# Threshold current for field reversal during sheath collapse

## 1. Setting, conventions, result

**Geometry.** One dimension. Electrode at $x=0$, plasma at $x>0$. The point considered lies beyond the widest position of the oscillating sheath, so it is quasineutral through the whole cycle.

**Density.** The ions do not respond within a cycle. Quasineutrality then fixes the electron density $n(x)$ in time. Its gradient at the point is
$$G=\frac{dn}{dx}>0 .$$

**Electrons.** Mass $m$, charge $-e$, mean velocity $u$ along $+x$, momentum-loss frequency $\nu$. The temperature is uniform and constant. Write $T\equiv kT_e$, an energy.

**Current.** $J=-enu$ is the electron conduction current density, positive along $+x$. It has zero mean and one harmonic:
$$J(t)=J_1\cos\omega t,\qquad J_1>0 .$$

**Phase of the sheath.** The electron edge of the sheath moves with the electron flow.

- $J>0$ means $u<0$: electrons move to the electrode and the sheath collapses.
- Collapse occupies $-\pi/2<\omega t<\pi/2$.
- The sheath is widest at $\omega t=-\pi/2$ and narrowest at $\omega t=\pi/2$.

**Sign of the field.** At rest the pressure gradient pushes electrons toward the electrode. A field $E<0$ holds them back. *Reversal* means $E>0$: the field then pulls electrons toward the electrode.

**Abbreviations.**
$$\Omega=\sqrt{\nu^2+\omega^2},\qquad \cos\delta=\frac{\nu}{\Omega},\qquad \sin\delta=\frac{\omega}{\Omega},\qquad 0<\delta\le\frac{\pi}{2}.$$

**Result.** With convective inertia omitted, the field reverses during part of the cycle if and only if
$$\boxed{\,J_1>J_c=\frac{e\,kT_e\,G}{m\sqrt{\nu^2+\omega^2}}\,}$$

**Model used for numbers.** An argon-fed discharge driven at 100 MHz. Assumed parameters:

| quantity | assumed value |
|---|---|
| $kT_e$ | 3 eV |
| $n$ | 10¹⁶ m$^{-3}$ |
| $G$ | 10¹⁸ m$^{-4}$ |
| $\nu$ | 5 × 10⁷ s$^{-1}$ |

The current amplitude is set to $J_1=$ 200 A/m². All numbers below belong to this model. Here $\nu/\omega=$ 0.0796, so inertia dominates drag.

## 2. First derivation: momentum balance of a fluid slab

Method: prescribe the current, find the force it demands, read off the field.

**Step 1. Balance.** Take a slab of unit area between $x$ and $x+dx$. Its electron momentum is $mnu\,dx$. Four things change it:

- momentum carried through the faces, net $-\partial_x(mnu^2)\,dx$;
- pressure on the faces, net $-\partial_x p\,dx$;
- the field, $-enE\,dx$;
- collisions with the gas, $-\nu mnu\,dx$.

Hence
$$m\frac{\partial(nu)}{\partial t}+\frac{\partial(mnu^2)}{\partial x}+\frac{\partial p}{\partial x}=-enE-\nu mnu .$$

**Step 2. Closure.** Isothermal electrons have $p=nT$, so $\partial_xp=TG$. Drop the convective term $\partial_x(mnu^2)$. Then
$$m\frac{\partial(nu)}{\partial t}+\nu mnu=-enE-TG .$$

**Step 3. Insert the current.** With $nu=-J/e$,
$$-\frac me\left(\frac{dJ}{dt}+\nu J\right)=-enE-TG .$$
Solve for the field force:
$$enE=D(t)-TG,\qquad D(t)=\frac me\left(\frac{dJ}{dt}+\nu J\right).\tag{1}$$

Reading of (1), per unit volume and counted positive toward the electrode:

- $D$ is the force that inertia and drag demand;
- $TG$ is the force that the pressure gradient supplies;
- $enE$ is the remainder, which the field must supply.

The field reverses when the demand exceeds the supply of the pressure gradient.

**Step 4. Greatest demand.** For $J=J_1\cos\omega t$,
$$\frac{dJ}{dt}+\nu J=J_1(\nu\cos\omega t-\omega\sin\omega t)=J_1\Omega\,(\cos\delta\cos\omega t-\sin\delta\sin\omega t),$$
so that
$$D(t)=\frac{m\Omega J_1}{e}\cos(\omega t+\delta).\tag{2}$$
The greatest demand is $m\Omega J_1/e$, reached at $\omega t=-\delta$.

**Step 5. Threshold.** By (1), $E>0$ occurs at some phase if and only if the greatest demand exceeds $TG$:
$$\frac{m\Omega J_1}{e}>TG\quad\Longleftrightarrow\quad J_1>\frac{eTG}{m\Omega}=J_c .$$
This is the result.

**Part of the cycle.** The mean of $D$ over a cycle is zero, so the mean of $enE$ is $-TG<0$. The field therefore cannot be reversed for the whole cycle. $\square$

**Number.** The model gives $J_c=$ 134 A/m². The set amplitude is 1.49 times this, so the field reverses.

## 3. Second derivation: electron distribution with memory

Method: start from the kinetic equation, prescribe the field, solve for the velocity distribution, and compute the current. No momentum balance is used.

**Step 1. Kinetic equation.** Let $f(x,\mathbf v,t)$ be the electron distribution. Electrons scatter isotropically off heavy gas atoms at rest, without energy loss, at a frequency $\nu>0$ independent of speed:
$$\frac{\partial f}{\partial t}+v_x\frac{\partial f}{\partial x}-\frac{eE}{m}\frac{\partial f}{\partial v_x}=\nu\left(\langle f\rangle-f\right).$$
Here $\langle f\rangle$ is the average over directions of $\mathbf v$ at fixed speed.

**Step 2. Split by parity.** Write $f=f_e+f_o$, even and odd under $v_x\to-v_x$.

- $v_x\partial_x$ and $\partial_{v_x}$ each change parity, while $\partial_t$ keeps it.
- The directional average of $f_o$ vanishes, so scattering acts on it as $-\nu f_o$.

The odd part of the kinetic equation is
$$\frac{\partial f_o}{\partial t}+\nu f_o=-v_x\frac{\partial f_e}{\partial x}+\frac{eE}{m}\frac{\partial f_e}{\partial v_x}.$$

**Step 3. Closure.** Take the even part as a Maxwellian at rest with the local density:
$$f_e=n(x)M(v),\qquad M=\left(\frac{m}{2\pi T}\right)^{3/2}e^{-mv^2/2T}.$$
This premise replaces the even part of the kinetic equation. Since $\partial M/\partial v_x=-(mv_x/T)M$,
$$\frac{\partial f_o}{\partial t}+\nu f_o=-v_xM\,A(t),\qquad A(t)=G+\frac{enE(t)}{T}.$$

The gradient and the field thus enter with the same velocity dependence. They cancel when $E=-TG/(en)$.

**Step 4. Solve.** The equation is linear and of first order in time at each $\mathbf v$. Once the initial transient has decayed,
$$f_o(\mathbf v,t)=-v_xM\int_0^\infty e^{-\nu\tau}A(t-\tau)\,d\tau .$$
The factor $e^{-\nu\tau}$ is the probability that an electron has not scattered for a time $\tau$. Scattering erases the memory of earlier forces.

**Step 5. Current.** The even part carries no current. With $\int v_x^2M\,d^3v=T/m$,
$$J(t)=-e\int v_xf_o\,d^3v=\frac{eT}{m}\int_0^\infty e^{-\nu\tau}A(t-\tau)\,d\tau,$$
that is,
$$J(t)=\frac em\int_0^\infty e^{-\nu\tau}\left[TG+enE(t-\tau)\right]d\tau .\tag{3}$$

**Step 6. Which fields give the prescribed current.** Relation (3) is linear in the field. A field component $e^{ik\omega t}$ with integer $k$ returns the same component multiplied by
$$\frac{e^2n}{m}\,\frac{1}{\nu+ik\omega}\neq0 .$$
A current without higher harmonics therefore requires a field without them. For a periodic state,
$$E(t)=E_0+E_a\cos\theta,\qquad \theta=\omega t+\varphi,\qquad E_a>0 .$$

**Step 7. Mean field.** The constant terms of (3) give
$$\bar J=\frac{e}{m\nu}(TG+enE_0).$$
Zero mean current requires
$$E_0=-\frac{TG}{en}.\tag{4}$$

**Step 8. Oscillating field.** Two integrals are needed:
$$\int_0^\infty e^{-\nu\tau}\cos\omega\tau\,d\tau=\frac{\nu}{\Omega^2},\qquad
\int_0^\infty e^{-\nu\tau}\sin\omega\tau\,d\tau=\frac{\omega}{\Omega^2}.$$
Expanding $\cos(\theta-\omega\tau)$,
$$\int_0^\infty e^{-\nu\tau}\cos(\theta-\omega\tau)\,d\tau=\frac{\nu\cos\theta+\omega\sin\theta}{\Omega^2}=\frac{\cos(\theta-\delta)}{\Omega}.$$
Relation (3) becomes
$$J(t)=\frac{e^2nE_a}{m\Omega}\cos(\theta-\delta).$$
Comparison with $J_1\cos\omega t$ gives $\varphi=\delta$ and
$$E_a=\frac{m\Omega J_1}{e^2n}.\tag{5}$$

**Step 9. Threshold.** The largest value of $E$ in the cycle is $E_0+E_a$. It is positive if and only if $E_a>|E_0|$. From (4) and (5),
$$\frac{m\Omega J_1}{e^2n}>\frac{TG}{en}\quad\Longleftrightarrow\quad J_1>\frac{eTG}{m\Omega}=J_c .$$
The smallest value, $E_0-E_a$, is negative, so reversal again covers part of the cycle. $\square$

**Number.** The model has $|E_0|=$ 300 V/m and $E_a=$ 447 V/m. The oscillating amplitude exceeds the mean, in agreement with the first derivation.

## 4. Consequences for the inertia-dominated discharge

**Field in terms of the threshold.** Both routes give
$$E(t)=\frac{TG}{en}\left[\frac{J_1}{J_c}\cos(\omega t+\delta)-1\right].\tag{6}$$
The density $n$ scales the field but cancels from $J_c$ at fixed $G$.

**Duration.** For $J_1>J_c$ the field is reversed while
$$|\omega t+\delta|<\beta,\qquad \beta=\arccos\frac{J_c}{J_1}.$$
The reversed fraction of the cycle is $\beta/\pi$. In the model this is 0.266, or 2.66 ns per cycle.

**Phase.** The centre of the window is $\omega t=-\delta$. For $\nu>0$, $\delta<\pi/2$, so the centre lies in the collapse half-cycle. At threshold the field first touches zero there.

- Drag alone ($\omega/\nu\to0$): $\delta\to0$. The greatest demand coincides with the greatest electron flow toward the electrode.
- Inertia alone ($\nu/\omega\to0$): $\delta\to\pi/2$. The greatest demand moves to the turning point, where the sheath is widest and the electrons reverse their motion.

In the model the centre comes 4.55 degrees after the turning point.

**When the whole window lies in collapse.** The window starts at $-\delta-\beta$. It starts after the turning point when $\beta<\pi/2-\delta$. Since $\cos(\pi/2-\delta)=\omega/\Omega$, this means
$$J_c<J_1<\frac{\Omega}{\omega}J_c=\frac{eTG}{m\omega}.$$
The window ends at $-\delta+\beta<\pi/2$, before the sheath is narrowest. For larger $J_1$ the reversal starts while the sheath still expands: the electrons still move away from the electrode, and the field already brakes them.

In the model the upper limit is 135 A/m². The set amplitude is above it, so reversal begins before collapse and continues into it.

The plot below shows the field (6) over one cycle for three current amplitudes, with $kT_e$, $n$, $G$, $\nu$ and the drive frequency of 100 MHz held at their model values. At $J_1=J_c/2$ the field stays negative, and at $J_1=J_c$ it just touches zero, shortly after the sheath is widest. At the set amplitude of 200 A/m² it is positive in a window that extends to both sides of this turning point.

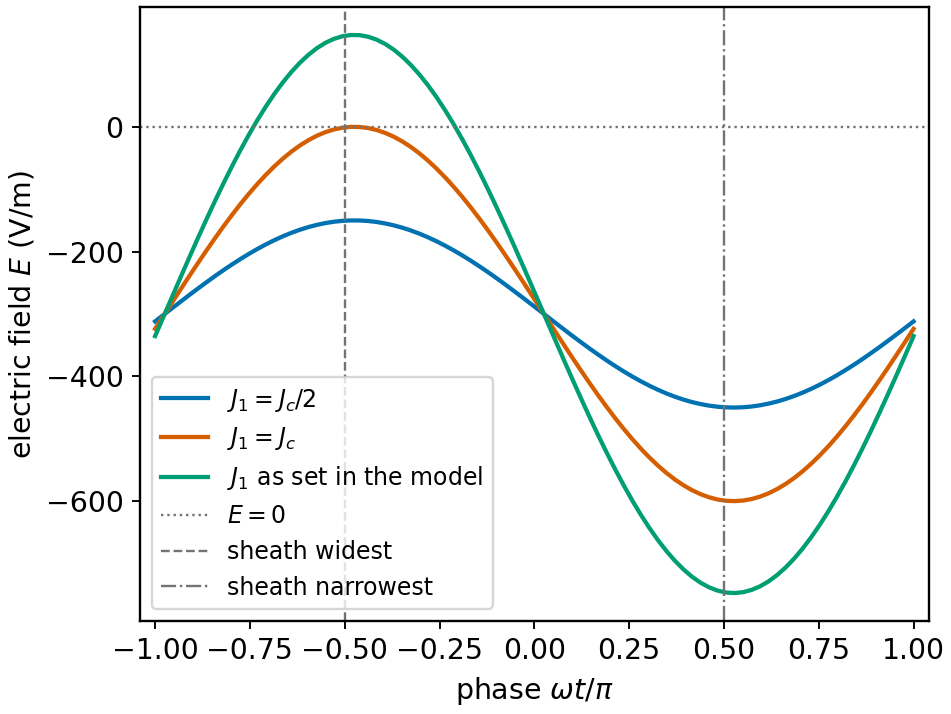

**Field at four phases of the model, from (6).**

| phase | state of the sheath | $E$ in V/m |
|---|---|---|
| $\omega t=-\pi/2$ | widest | 146 |
| $\omega t=-\delta$ | greatest demand | 147 |
| $\omega t=0$ | collapsing, greatest electron flow | −265 |
| $\omega t=\pi/2$ | narrowest | −746 |

The first two entries are reversed. The last two are not: the demand $D$ is then less than $TG$.

**Role of inertia.** Setting $\omega=0$ in $\Omega$ would leave drag as the sole demand and give a threshold $eTG/(m\nu)=$ 1690 A/m². The set amplitude lies below that value. In this model the reversal is therefore due to electron inertia.

## 5. What each route assumes

### Shared premises

1. One dimension, static density $n(x)$, quasineutral point throughout the cycle.
2. Uniform, constant electron temperature.
3. Electron conduction current with zero mean and a single harmonic. $J_1$ is the amplitude of this current, without displacement current.
4. Constant $\nu$.
5. No convective inertia.

### First route

- The pressure is the scalar $p=nT$.
- Collisions remove momentum at the rate $\nu mnu$.
- The shape of the velocity distribution is not specified beyond these two statements.
- No step divides by $\nu$. The derivation therefore includes $\nu=0$.
- Convective inertia is dropped as an explicit term, $\partial_x(mnu^2)$.

### Second route

- Scattering is isotropic and elastic, off heavy atoms at rest, with $\nu$ independent of speed. With a speed-dependent $\nu$, the factor $e^{-\nu\tau}$ could not leave the velocity integral in Step 5.
- The even part of the distribution is a Maxwellian at rest. The pressure and the momentum loss are then results, not premises.
- $\nu>0$ is needed: it makes the memory integral converge and lets the mean current fix the mean field. The case $\nu=0$ follows as a limit of $J_c$.
- Convective inertia is absent through the closure. The momentum flux is $m\int v_x^2f\,d^3v=nT$, without the term $mnu^2$.

### Checks of the premises in the model

**Convective inertia.** Let $J$ be uniform in $x$ near the point. Then $mnu^2=mJ^2/(e^2n)$ and
$$\left|\frac{\partial(mnu^2)}{\partial x}\right|=\frac{mJ^2}{e^2n^2}G=mu^2G .$$
Relative to the pressure force $TG$ this is at most $mJ_1^2/(e^2n^2T)=$ 0.030.

**Displacement current.** Its amplitude is $\varepsilon_0\omega E_a$. With (5) and $\omega_p^2=ne^2/(\varepsilon_0m)$,
$$\frac{\varepsilon_0\omega E_a}{J_1}=\frac{\omega\Omega}{\omega_p^2}=\text{ }$$
0.012 in the model.

**Quasineutrality.** Let $J$ and $G$ be uniform near the point. By (1), $nE$ is then uniform, so $\partial_xE=-EG/n$. Poisson's equation gives the charge density $\varepsilon_0\partial_xE$. With the largest $|E|$ from (6), its magnitude relative to $en$ is at most
$$\frac{\varepsilon_0T}{ne^2}\left(\frac Gn\right)^2\left(1+\frac{J_1}{J_c}\right),$$
which is 4.1 × 10⁻⁴ in the model.

**Positive distribution, second route.** Steps 4 and 5 combine to
$$f_o=\frac{muv_x}{T}\,nM .$$
Hence $f_e+f_o$ stays non-negative for $|v_x|\le T/(m|u|)$. At the largest $|u|=J_1/(en)$ this limit is 5.82 thermal speeds $\sqrt{T/m}$. The fraction of the Maxwellian beyond it, counting both signs of $v_x$, is 5.9 × 10⁻⁹.

Under the shared premises, the two routes give the same field (6) and the same threshold $J_c$.